Response of the condensation temperature of ideal bosons in a cubic optical lattice

QUESTION

Atoms of ²³Na, of mass m = 22.99 amu and all in one internal state, move in the potential

V = V₀ Σᵢ sin²(πxᵢ/d),  i = 1, 2, 3,

of three standing light waves of wavelength λ = 594 nm. The lattice spacing is d = λ/2, the recoil energy is E_R = h²/(2mλ²) = ħ²π²/(2md²), and the reduced depth is s = V₀/E_R. The filling ν = nd³ is the number of atoms per site, n being the number density. The reference state has s = 10 and ν = 1. All answers refer to the model defined by three premises.

P1. The atoms are non-interacting bosons in thermal equilibrium.

P2. The lattice is uniform, with no added trap, and the thermodynamic limit is taken at fixed ν.

P3. The atoms occupy the lowest band alone, and this band has the nearest-neighbour form ε(k) = 2J Σᵢ (1 − cos kᵢd). Energies are counted from the band bottom. The hopping energy J is defined as one quarter of the width of the lowest band of the one-dimensional potential V₀ sin²(πx/d).

For estimates, use the leading term of the large-s expansion of the Mathieu band width,

J/E_R ≈ (4/√π) s^(3/4) exp(−2√s).  (1)

Part 1. Derive the condensation temperature T_c and its forms at low and at large filling.

Part 2. Evaluate T_c in the reference state, and find how ln T_c responds to small changes of m, λ, s and ν.

Part 3. Each change below starts from the reference state unless another is named. Predict the sign and size of the effect by reasoning, then calculate it.

(a) The depth is raised to s = 12 at fixed m, λ and ν.

(b) The filling is raised to ν = 2 in the same lattice.

(c) The atoms are replaced by bosons of mass 38.96 amu (³⁹K) at fixed λ and ν, first with s held fixed and then with V₀ held fixed.

(d) The wavelength is multiplied by 1.1 at fixed m, s and number density n. Repeat for a dilute gas that starts at ν = 0.01.

(e) The depth is raised to 12 E_R along one axis, the other two being left unchanged.

(f) The gas is at T = 60 nK when change (a) is made. What happens to the condensate fraction if T is held fixed, and what if the entropy is held fixed?

(g) After change (a), what filling restores the original T_c?

SOLUTION

Part 1. The condensation temperature

Put θᵢ = kᵢd, u = ε/J = 2 Σᵢ (1 − cos θᵢ) and t = k_B T/J. Let ⟨…⟩ denote the average over the Brillouin zone, −π < θᵢ ≤ π. The band has one state per site, so the number of thermal atoms per site is the zone average of the Bose function. This number grows with the chemical potential μ, which cannot exceed the band bottom. Its largest value, reached at μ = 0, is

G(t) = ⟨1/(exp(u/t) − 1)⟩.  (2)

Near the zone centre u ≈ θ², and the integral of d³θ/θ² converges there, so G is finite. It rises steadily from 0 to ∞ with t. When G(t) < ν, the surplus of ν − G(t) atoms per site occupies the state k = 0. Condensation therefore sets in at

k_B T_c = J t_c(ν),  where G(t_c) = ν.  (3)

The function G contains no parameter of the atom or of the lattice. Hence k_B T_c/J depends on the filling alone.

To evaluate G, expand the Bose function as the geometric series Σ exp(−lu/t) over l = 1, 2, … Each term factorises over the three axes. The average of exp(z cos θ) over θ is the modified Bessel function I₀(z), so

G(t) = Σₗ f(2l/t)³,  f(z) = exp(−z) I₀(z).  (4)

Low filling. For small ν the root t_c is small, and every argument 2l/t is large. The asymptotic series f(z) = (2πz)^(−1/2) [1 + 1/(8z) + 9/(128z²) + …] gives

f(2l/t)³ = (t/(4πl))^(3/2) [1 + 3t/(16l) + 33t²/(512l²) + …].  (5)

Summing over l,

G(t) = (t/(4π))^(3/2) [ζ(3/2) + (3t/16) ζ(5/2) + …].  (6)

The leading term yields, for ν → 0,

k_B T_c = 4πJ (ν/ζ(3/2))^(2/3).  (7)

Near its bottom the band is ε ≈ Jd²k² = ħ²k²/(2m*), with effective mass m* = ħ²/(2Jd²). Equation (7) is thus the free-gas result k_B T_c = (2πħ²/m*)(n/ζ(3/2))^(2/3) with m* as the mass.

Large filling. With y = u/t, use 1/(exp y − 1) = 1/y − 1/2 + y/12 − y³/720 + …, which converges for 0 < y < 2π. Since u ≤ 12, it may be averaged term by term when t > 6/π. Write u = 6 − v with v = 2 Σᵢ cos θᵢ. Then ⟨v⟩ = ⟨v³⟩ = 0 and ⟨v²⟩ = 6, so ⟨u⟩ = 6 and ⟨u³⟩ = 6³ + 3·6·6 = 324. The remaining average is Watson's integral for the simple cubic lattice,

w = ⟨1/u⟩ = √6 Γ(1/24) Γ(5/24) Γ(7/24) Γ(11/24)/(192π³) = 0.2527.

Therefore

G(t) = wt − 1/2 + 1/(2t) − 9/(20t³) + …  (8)

For ν → ∞ this gives t_c ≈ (ν + 1/2)/w. The condensation temperature becomes linear in the filling, and k_B T_c gains 3.96 J for each added atom per site.

The reduced condensation temperature t_c = k_B T_c/J, found by solving (3) numerically, is plotted against the filling together with its two limiting forms; the curves are the same for every atom and lattice depth. The full result follows the two-thirds power of (7) at low filling and passes over to the line (ν + 1/2)/w at large filling. The reference filling ν = 1 lies in the crossover, where both forms overestimate t_c.

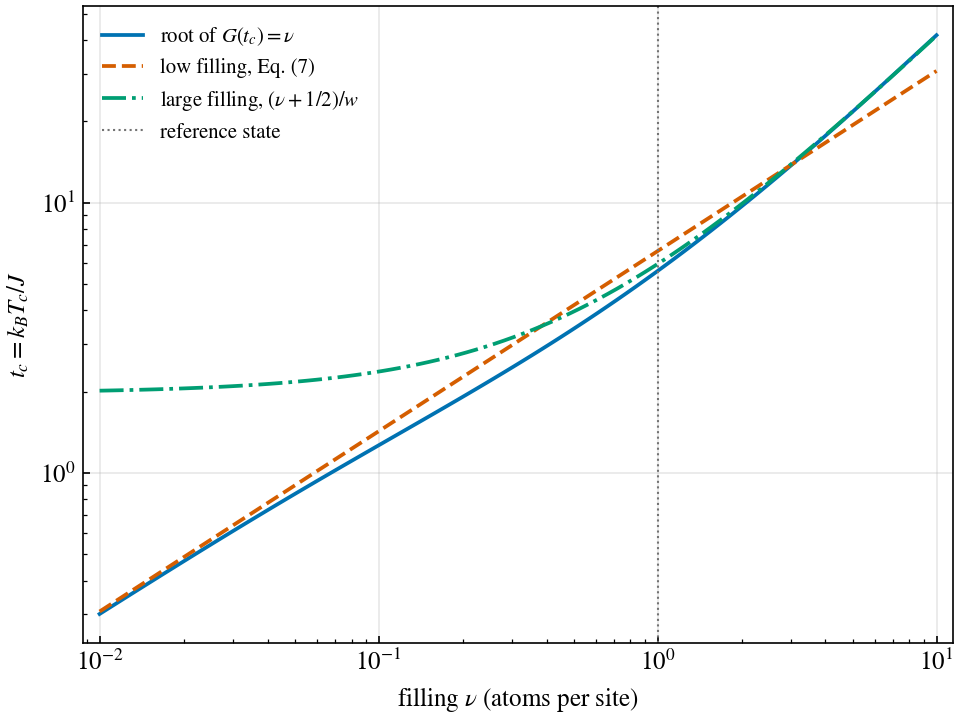

Part 2. Reference state and response rule

The spacing is d = 297 nm and the density is n = 3.82 × 10¹³ cm⁻³. The recoil energy is E_R/h = 24.6 kHz, or E_R/k_B = 1180 nK.

Hopping energy. Write J = E_R j(s). In the plane waves exp[iπ(q + 2p)x/d], with q = kd/π and integer p, the one-dimensional Hamiltonian divided by E_R has diagonal elements (q + 2p)² + s/2 and elements −s/4 between neighbouring p. The matrix contains s and q alone, so j is a function of s alone. The lowest band has its bottom at q = 0 and its top at q = 1, and j is one quarter of the difference between the lowest eigenvalues at these two points. Diagonalising with p from −7 to 7 gives

j(10) = 0.01919,  J/k_B = 22.6 nK,  m*/m = 1/(π²j) = 5.28.

Equation (1) gives 0.02274, which is too high by 19 %. Below, (1) serves for the reasoning and the diagonalisation for the calculation.

Filling factor. In (4) we add the first 20 terms as they stand. For l > 20 we use the three terms of (5), whose sums are tails of ζ(3/2), ζ(5/2) and ζ(7/2). Solving G(t_c) = 1 gives

t_c = 5.591,  T_c = 127 nK.

As a check, the four terms of (8) give G = 0.9999 at this t_c. The limiting forms both lie above the root: (7) gives 6.63 and (ν + 1/2)/w gives 5.94.

The second eigenvalue at q = 1 places the bottom of the higher bands at Δ = 4.65 E_R above that of the lowest band. Then Δ/(k_B T_c) = 43.3, and at T_c the Bose function assigns at most 1.5 × 10⁻¹⁹ atoms to any state of a higher band.

Response rule. Equation (3) is a product of three factors,

k_B T_c = [h²/(2mλ²)] · j(s) · t_c(ν).  (9)

Taking logarithms and differentiating,

δ ln T_c = −δ ln m − 2 δ ln λ − κ δ ln s + γ δ ln ν,  (10)

where κ = −d ln j/d ln s and γ = d ln t_c/d ln ν. From (1), κ ≈ √s − 3/4, which is 2.41 in the reference state. From (3), γ = G/(tG′) at t = t_c, where G′ = dG/dt.

Three properties of γ are needed. First, the occupation b = 1/(exp y − 1) obeys t ∂b/∂t = b · y/(1 − exp(−y)). This exceeds b, because y > 1 − exp(−y) for y > 0. Averaging over the zone gives tG′ > G, so at every filling

0 < γ < 1.  (11)

Second, (6) gives 1/γ = 3/2 + 3ζ(5/2)t_c/(16ζ(3/2)) + …, that is,

γ = 2/3 − ζ(5/2) t_c/(12ζ(3/2)) + …  (12)

The exponent starts from 2/3 at vanishing filling and at first falls below that value. Third, (8) shows that γ → 1 at large filling.

Differentiating the sum (4) gives γ = 0.752 at ν = 1 and γ = 0.652 at ν = 0.01.

In Part 3 a prime on a parameter or on T_c marks its value after the change. An "estimate" holds κ and γ at their starting values, so that (10) integrates to a product of powers.

Part 3. The changes

(a) Deeper lattice

Reasoning. The filling is unchanged, so t_c is unchanged and T_c follows J. Higher barriers reduce the tunnelling and narrow the band. Every state with k ≠ 0 then lies lower and, at a given temperature and μ = 0, holds more atoms, so the gas must be colder before a surplus appears. T_c falls. By (10) the estimate is

T_c′/T_c ≈ (s′/s)^(−κ) = 0.644.

Calculation. Diagonalisation gives j(12) = 0.01225. The ratio of hopping energies, used again in (e) to (g), is

r = j(12)/j(10) = 0.639.

Thus T_c′ = rT_c = 80.9 nK. A rise of 20 % in depth lowers T_c by 36 %. Since t_c cancels from the ratio, the same factor r holds at every filling.

(b) Larger filling

Reasoning. The band is unchanged, and so is the number G of thermal atoms it can hold at a given temperature. More atoms saturate it at a higher temperature, so T_c rises. Integrating (11) over ln ν shows that the rise is less than proportional: 1 < T_c′/T_c < ν′/ν. The estimate is

T_c′/T_c ≈ (ν′/ν)^γ = 1.684.

Calculation. The root of G(t_c) = 2 is t_c = 9.691. Hence T_c′/T_c = 1.733 and T_c′ = 219 nK, within the predicted bounds. The mean exponent over the interval, ln(T_c′/T_c)/ln(ν′/ν), is 0.793. It exceeds the starting value of γ, which is why the estimate is too low. The two-thirds power of (7) would give the still smaller factor 1.587.

(c) Heavier atoms

Reasoning at fixed s. The factors j and t_c in (9) do not change, and the recoil energy varies as 1/m. T_c falls by the factor m/m′. No estimate of an exponent enters.

Calculation at fixed s. T_c′/T_c = 0.590 and T_c′ = 74.7 nK. To hold s fixed, V₀ has to be lowered by this same factor.

Reasoning at fixed V₀. Now s = 2mλ²V₀/h² grows in proportion to m. The heavier atom has a smaller recoil energy and also sees a deeper lattice in units of that energy. Both effects lower T_c. With δ ln s = δ ln m, (10) becomes δ ln T_c = −(1 + κ) δ ln m, and the estimate is

T_c′/T_c ≈ (m′/m)^(−1−κ) = 0.165.

The reduced depth rises to s′ = 16.9, where √s′ − 3/4 = 3.37. Because κ grows along the way, we expect a larger fall than this estimate.

Calculation at fixed V₀. Diagonalisation gives j(s′) = 0.00443. Then

T_c′/T_c = (m/m′) j(s′)/j(s) = 0.136,

and T_c′ = 17.2 nK. The fall is larger than estimated, as expected. The tunnelling factor j(s′)/j(s) = 0.231 lowers T_c more strongly than the recoil factor m/m′ does.

(d) Longer wavelength at fixed density

Reasoning. Two effects compete. At fixed s the hopping energy follows E_R and falls as λ⁻². At fixed n each site collects the atoms of a larger cell, and ν = nd³ grows as λ³. Equation (10) gives

δ ln T_c = (3γ − 2) δ ln λ.

The sign is decided by whether γ lies above or below 2/3. In the limit ν → 0 the effects cancel. This agrees with (7), since m* = m/(π²j) does not depend on λ at fixed s, and the free-gas formula contains just m* and n.

In the reference state 3γ − 2 = 0.255 is positive, so T_c rises. The estimate is

T_c′/T_c ≈ (λ′/λ)^(3γ−2) = 1.025.

For the dilute gas (12) predicts γ < 2/3, so T_c falls. There 3γ − 2 = −0.045, and the estimate is 0.996.

Calculation. The new wavelength is 653 nm. Starting from the reference state, the filling becomes 1.331 and the root is t_c′ = 6.966. Then

T_c′/T_c = (λ/λ′)² t_c′/t_c = 1.030,

so T_c′ = 130 nK, a rise of 3.0 %.

In the dilute gas the filling goes from 0.01 to 0.01331, and t_c goes from 0.3011 to 0.3626. The condensation temperature goes from 6.82 nK to 6.79 nK, a fall of 0.48 %.

The same change thus has opposite signs at the two fillings. Since γ is continuous, there is a filling between them at which the first-order response to λ vanishes. Equation (7) alone would predict no effect at either filling.

(e) Deeper lattice along one axis

Reasoning. The potential is a sum over the axes, so each axis has its own hopping energy, and the band of P3 becomes ε = 2 Σᵢ Jᵢ (1 − cos θᵢ). Here J₁ = J₂ = J and J₃ = rJ. Lowering J₃ lowers the energies and, at a given temperature and μ = 0, raises the thermal occupations, so T_c falls.

The condition for condensation contains just the ratios Jᵢ/(k_B T). Hence T_c is a homogeneous function of degree one in J₁, J₂ and J₃. By Euler's theorem the three derivatives ∂ ln T_c/∂ ln Jᵢ add up to 1. In the cubic lattice they are equal by symmetry, so each is 1/3. One axis therefore gives one third of the logarithmic response found in (a):

T_c′/T_c ≈ (s′/s)^(−κ/3) = 0.864.

There is also a bound. The three cyclic permutations of the Jᵢ give the same number of thermal atoms, and the mean of the three bands is the cubic band with hopping energy (2 + r)J/3. The Bose function is convex in ε. By Jensen's inequality the anisotropic lattice holds at least as many thermal atoms as that cubic lattice at the same temperature, so

T_c′/T_c ≤ (2 + r)/3 = 0.880.

Calculation. Keep t = k_B T/J with the unchanged J. The factorisation that led to (4) now gives the condition

ν = Σₗ f(2l/t)² f(2rl/t).  (13)

For l > 20 the series for f turns each term into

r^(−1/2) (t/(4πl))^(3/2) [1 + (2 + 1/r) t/(16l) + (10 + 2/r + 9/(2r²)) t²/(256l²) + …],

which reduces to (5) at r = 1. The root of (13) is t = 4.849. Hence T_c′/T_c = 0.867 and T_c′ = 110 nK. The bound is obeyed, and the fall is smaller than in (a).

(f) Condensate fraction when the lattice is deepened

Below T_c the chemical potential is zero, and Part 1 gives the condensate fraction

N₀/N = 1 − G(t)/ν.

At T = 60 nK in the reference lattice, t = 2.65, G = 0.339 and N₀/N = 0.661.

Reasoning at fixed T. The hopping energy falls by the factor r, so t rises to t/r. The thermal cloud grows at the expense of the condensate. Since tG′ > G, the function G grows faster than in proportion to t, and G(t/r) > G(t)/r. The new fraction must therefore be smaller than 1 − G(t)/(rν) = 0.470. It stays above zero, because T is still below the T_c′ = 80.9 nK found in (a).

Calculation at fixed T. The new reduced temperature is t/r = 4.15. Equation (4) gives G = 0.663, so the fraction falls from 0.661 to 0.337, below the bound.

Reasoning at fixed entropy. In the thermodynamic limit the condensate contributes no entropy per site. The entropy per site of the condensed gas is then

σ = k_B ⟨(1 + b) ln(1 + b) − b ln b⟩,  b = 1/(exp(u/t) − 1).

This is a function of t alone. It increases strictly with t, since each b does and the derivative of the averaged expression with respect to b is ln(1 + b) − ln b > 0. Fixed entropy therefore means fixed t. The temperature falls in step with J, and so in step with T_c. Neither T/T_c nor the condensate fraction changes.

Calculation at fixed entropy. The gas cools to rT = 38.3 nK. The ratio T/T_c remains 0.474, and N₀/N remains 0.661. The lowering of T_c in (a) thus depletes the condensate at fixed temperature and leaves it intact at fixed entropy.

(g) Filling that compensates the deeper lattice

Reasoning. The product J t_c must stay fixed, so t_c must rise by the factor 1/r and the filling must be raised. By (11), t_c grows less than in proportion to ν, so the new filling must exceed ν/r = 1.57. Setting δ ln T_c = 0 in (10) gives γ δ ln ν = κ δ ln s, and the estimate is

ν′ ≈ ν (s′/s)^(κ/γ) = 1.80.

Calculation. The required root is t_c/r = 8.755. Equation (3) gives the filling directly:

ν′ = G(t_c/r) = 1.77.

This lies above the bound. A rise of 20 % in depth is offset by a rise of 77 % in the number of atoms per site.

Results for T_c

Each line gives the predicted factor T_c′/T_c, the calculated factor, and T_c′. The starting value is 127 nK, except for the dilute gas, where it is 6.82 nK.

(a) Deeper lattice: 0.644; 0.639; 80.9 nK.
(b) Larger filling: 1.684; 1.733; 219 nK.
(c) Heavier atoms, fixed s: 0.590; 0.590; 74.7 nK.
(c) Heavier atoms, fixed V₀: 0.165; 0.136; 17.2 nK.
(d) Longer wavelength, reference density: 1.025; 1.030; 130 nK.
(d) Longer wavelength, dilute gas: 0.996; 0.995; 6.79 nK.
(e) One axis deeper: 0.864; 0.867; 110 nK.